# Why the field outside a leaky slab grows with distance, and where the growth ends

The system is a lossless slab 2.2 μm thick, with air on both sides and a constant refractive index of 3.5. Its field is calculated exactly for light travelling at right angles to the faces. At $t=0$ the slab holds the field of its second-order resonance, and the air is empty.

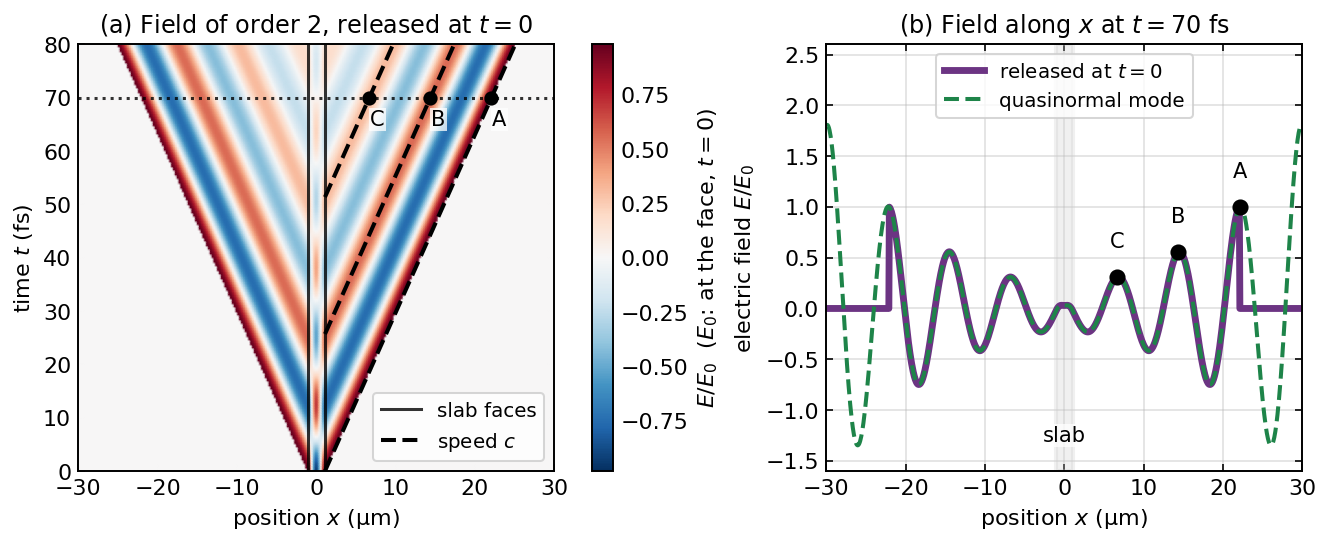

1. **In panel (b), the purple crests get taller away from the slab, from C to B to A.** Air amplifies nothing, so the differences in height must have been present when the light left the slab.

2. **In panel (a), the stripe under each dashed line keeps its colour all the way up.** Each crest travels at the speed of light without changing. Follow the lines down to the slab face: A left first, C last. The profile in (b) is therefore a record of the field at the face, with the oldest entries farthest out.

3. **The height of B divided by that of A equals the height of C divided by that of B.** Light crosses the slab in $3.5 \times 2.2\ \text{μm}/c \approx 25.7$ fs, which is the interval between the starting points of the dashed lines. Each crossing ends in a reflection that keeps the fraction $(3.5-1)/(3.5+1) \approx 0.56$ of the amplitude; the rest of the wave's energy escapes. In this order one oscillation lasts exactly one crossing, so neighbouring crests differ by one reflection. Steady leakage in time becomes exponential growth in space.

4. **Just beyond A the purple curve drops to zero, while the dashed green one goes on oscillating, with ever larger swings.** The green curve is the quasinormal mode, the ideal solution with purely outgoing waves and a single decay rate. It has no starting time, so it also contains light emitted before $t=0$, when its slab field would have been stronger. Read the height of the green crest at the right edge of the panel and multiply it by 0.56: the result is the height of A. That crest would have left the slab one crossing before the release. The endless growth belongs to an endless past, and a real release cuts it off at the front.

5. **Between the two fronts, purple and green coincide, even inside the slab.** A huge part of the mode has been removed, yet nothing behind the fronts has changed. The missing light would only have been moving away, and uniform air sends nothing back. The slab therefore cannot register its absence.

This is what makes a mode that diverges at large distance usable for a finite pulse: it describes the field exactly up to the front. The match is complete from the first instant because the slab was prepared in this one mode. Another starting field would generally mix several orders, and one green curve would no longer be enough.